# Two-line resolution of sequential multiphoton direct writing

I want the smallest separation at which two equal lines, written one after the other with the same focused beam, leave a minimum of dose between them. I also want to know what thresholding can do about that separation, since it can make a single line as narrow as I like.

## Premises and conventions

I work in the focal plane. The lines run along $y$, and $x$ is measured across them from the midpoint between their axes. The axes lie at $x=\pm d/2$, with $d>0$.

1. The spot is Gaussian, $I(r)=I_0\,e^{-2r^2/w^2}$. Here $w$ is the $1/e^2$ intensity radius: at $r=w$ the intensity is $I_0/e^2$.
2. The effective dose grows at the rate $K I^N$, with $K$ constant and $N$ a positive integer. I treat the pulse train as a continuous exposure, so the pulse shape and repetition rate are contained in $K$.
3. Each line is long enough to be taken as infinite, and both are written at the same power and constant speed $v$.
4. The resist adds up the doses of the two passes. The first pass changes neither the beam nor $K$ for the second, and nothing diffuses between or after the passes.
5. The resist prints where the total dose $D$ reaches a threshold $D_{\rm th}$.

## The dose of one line

Let the beam centre move along $x=0$ with $y=vt$. A point $(x,y)$ collects

$$
D_1(x)=K I_0^N e^{-2Nx^2/w^2}\int_{-\infty}^{\infty}e^{-2N(vt-y)^2/w^2}\,dt .
$$

With $q=vt-y$ the integral becomes Gaussian and loses its dependence on $y$:

$$
\frac1v\int_{-\infty}^{\infty}e^{-2Nq^2/w^2}\,dq=\frac{w}{v}\sqrt{\frac{\pi}{2N}} .
$$

So I can write

$$
D_1(x)=P\,e^{-2Nx^2/w^2},\qquad P=K I_0^N\,\frac{w}{v}\sqrt{\frac{\pi}{2N}} .
$$

Scanning changes the peak dose $P$ but not the shape across the line. The $N$-th power has narrowed the Gaussian by a factor $\sqrt N$.

## How narrow one line can be

An isolated line prints where $D_1\ge D_{\rm th}$. For $P>D_{\rm th}$ its edges are at $x=\pm W/2$, where $P e^{-NW^2/(2w^2)}=D_{\rm th}$. Hence

$$
W=w\sqrt{\frac{2}{N}\ln\frac{P}{D_{\rm th}}} .
$$

As $P$ approaches $D_{\rm th}$ from above, $W$ tends to zero. Within these premises the width of a single line has no positive lower bound.

## Two lines in sequence

By premise 4 the doses add, each already raised to the power $N$:

$$
D(x)=P\left[e^{-2N(x-d/2)^2/w^2}+e^{-2N(x+d/2)^2/w^2}\right].
$$

Expanding the squares and collecting the common factor gives

$$
D(x)=2P\,e^{-2N(x^2+d^2/4)/w^2}\cosh\!\left(\frac{2Ndx}{w^2}\right).
$$

First I look at the midpoint. $D$ is even, so $D'(0)=0$, and two differentiations give

$$
D''(0)=\frac{8NP}{w^2}\left(\frac{Nd^2}{w^2}-1\right)e^{-Nd^2/(2w^2)} .
$$

The sign changes at $d=w/\sqrt N$. This settles the curvature at one point, but I still have to exclude a dip that the curvature misses, including the case $D''(0)=0$. For that I need the slope at every $x$.

I define

$$
d_c=\frac{w}{\sqrt N},\qquad s=\frac{d}{d_c},\qquad u=\frac{2Ndx}{w^2} .
$$

The logarithmic derivative of the product form is

$$
\frac{D'(x)}{D(x)}=\frac{4N}{w^2}\left(\frac d2\tanh u-x\right)
=\frac{4Nx}{w^2}\left(s^2\,\frac{\tanh u}{u}-1\right),\qquad x>0 .
$$

The second form follows from $x=uw^2/(2Nd)$, which gives $d/(2x)=Nd^2/(w^2u)=s^2/u$.

The function $\tanh u/u$ tends to 1 as $u\to0$ and to 0 as $u\to\infty$. It falls strictly in between, because

$$
\frac{d}{du}\frac{\tanh u}{u}=\frac{2u-\sinh 2u}{2u^2\cosh^2u}<0\qquad(u>0).
$$

Two cases remain.

- **$s\le1$.** The bracket is negative for all $x>0$. The dose falls monotonically from the midpoint on both sides, so there is one maximum, at $x=0$, and no dip.
- **$s>1$.** The bracket is positive at small $x$ and changes sign once. The dose rises from a minimum at $x=0$ to a maximum at $x_*$ and then falls, with a mirror image at negative $x$.

Therefore a central dip exists if and only if

$$
\boxed{\,d>d_c=\frac{w}{\sqrt N}\,}
$$

Neither $P$ nor $D_{\rm th}$ appears in this condition. For $d\le d_c$ the set $D\ge D_{\rm th}$ is, at any threshold, one interval, one point or empty. Thresholding cannot produce two strips there, however small $W$ is.

## Where the power N acts

The order of summing and taking the power matters. Suppose instead that two mutually incoherent spots, side by side, scan both lines at the same time. Their intensities add first, and the dose across the lines is proportional to

$$
\left[e^{-2(x-d/2)^2/w^2}+e^{-2(x+d/2)^2/w^2}\right]^N .
$$

A positive power is an increasing function, so it leaves the maxima and minima of the bracket in place. The bracket is the two-line sum with $N=1$, and its dip requires $d>w$. Sequential writing thus lowers the limit by the factor $\sqrt N$ relative to this simultaneous exposure.

## How deep the dip is

For $s>1$ the maximum lies at the positive root $u_*$ of $\tanh u_*=u_*/s^2$, which means $x_*=\tfrac d2\tanh u_*$. Since $\tanh u_*<1$, the two maxima sit closer together than the written axes.

From the product form, with $2Nx_*^2/w^2=\tfrac12u_*\tanh u_*$,

$$
\ln\frac{D(x_*)}{D(0)}=\ln\cosh u_*-\tfrac12u_*\tanh u_* .
$$

The fractional dip is $M=1-D(0)/D(x_*)$. Just above the limit $u_*$ is small. The logarithm is then $u_*^4/12$ to leading order, while $1-1/s^2=1-\tanh u_*/u_*$ is $u_*^2/3$. Eliminating $u_*$ gives, to leading order,

$$
M\simeq\frac34\left(1-\frac{d_c^2}{d^2}\right)^2 .
$$

The dip opens quadratically, so it starts with zero depth and zero slope at $d=d_c$.

## When the threshold opens a gap

For $d>d_c$ two separate strips of finite width print when $D(0)<D_{\rm th}<D(x_*)$. I now require in addition that each line would print alone with width $W>0$, so that $P/D_{\rm th}=e^{NW^2/(2w^2)}$. The condition $D(0)<D_{\rm th}$ becomes

$$
2\,e^{N(W^2-d^2)/(2w^2)}<1
\quad\Longleftrightarrow\quad
d>d_{\rm gap}=\sqrt{W^2+2\ln2\;\frac{w^2}{N}} .
$$

The upper condition then holds by itself, because $D(x_*)\ge D(d/2)>P>D_{\rm th}$. Also $2\ln2=\ln4>1$, so $d_{\rm gap}>d_c$.

Letting $W\to0$ brings $d_{\rm gap}$ down to $\sqrt{2\ln2}\,d_c$ and no further. Between $d_c$ and $\sqrt{2\ln 2}\,d_c$ a gap requires $D_{\rm th}>D(0)\ge P$: neither line would print alone, and the strips come from the summed dose.

## Numerical illustration: three-photon writing

I take a model hybrid organosilicate resist that obeys the five premises with $N=3$. The beam has a wavelength of 1030 nm and $w=$ 450 nm. The limit is

$$d_c=\frac{w}{\sqrt3},$$

which is 260 nm. Two spots scanned simultaneously, as above, would need more than 450 nm.

Next I choose an exposure with an assumed isolated line width of $W=$ 100 nm. This needs $P/D_{\rm th}=$ 1.077. Although $W$ is smaller than $d_c$, two such lines have a gap only beyond $d_{\rm gap}=$ 322 nm.

Finally I place the axes at an assumed separation of 300 nm, between $d_c$ and $d_{\rm gap}$:

| Quantity | Value |
|---|---|
| $s^2=(d/d_c)^2$ | 1.33 |
| Root $u_*$ | 1.03 |
| Distance between dose maxima, $2x_*$ | 233 nm |
| Midpoint dose, $D(0)/P$ | 1.027 |
| Maximum dose, $D(x_*)/P$ | 1.089 |
| Fractional dip, $M$ | 0.0573 |

The dip exists, but at the chosen exposure $D(0)/D_{\rm th}=$ 1.106, which exceeds 1, so the lines merge. To split them at this separation I must lower the exposure until $D_{\rm th}/P$ lies between 1.027 and 1.089. At or below 260 nm that interval does not exist, and no choice of exposure separates the two lines.

The relative dose $D/P$ at the midpoint and at the maximum is plotted against the separation $d$, with $w=$ 450 nm and $N=3$ held fixed. The two curves coincide up to $d_c$ and part beyond it, and two strips print only when $D_{\rm th}/P$ lies between them. The horizontal line is the threshold for $W=$ 100 nm, which the midpoint dose falls below only beyond $d_{\rm gap}$.

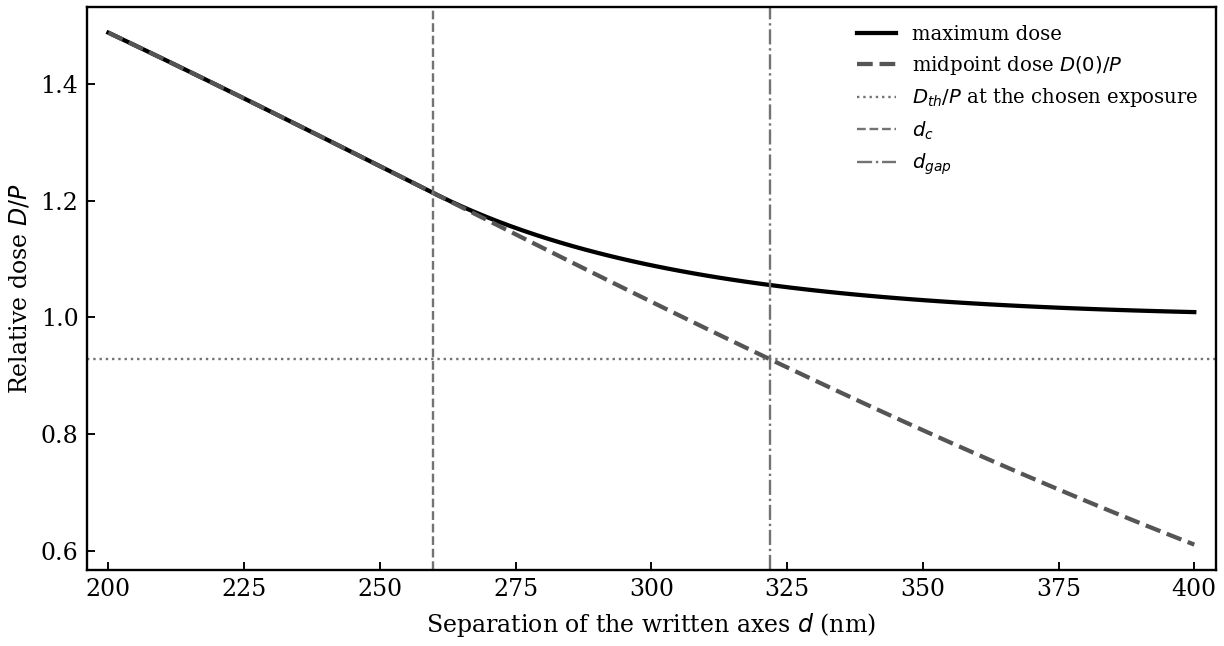

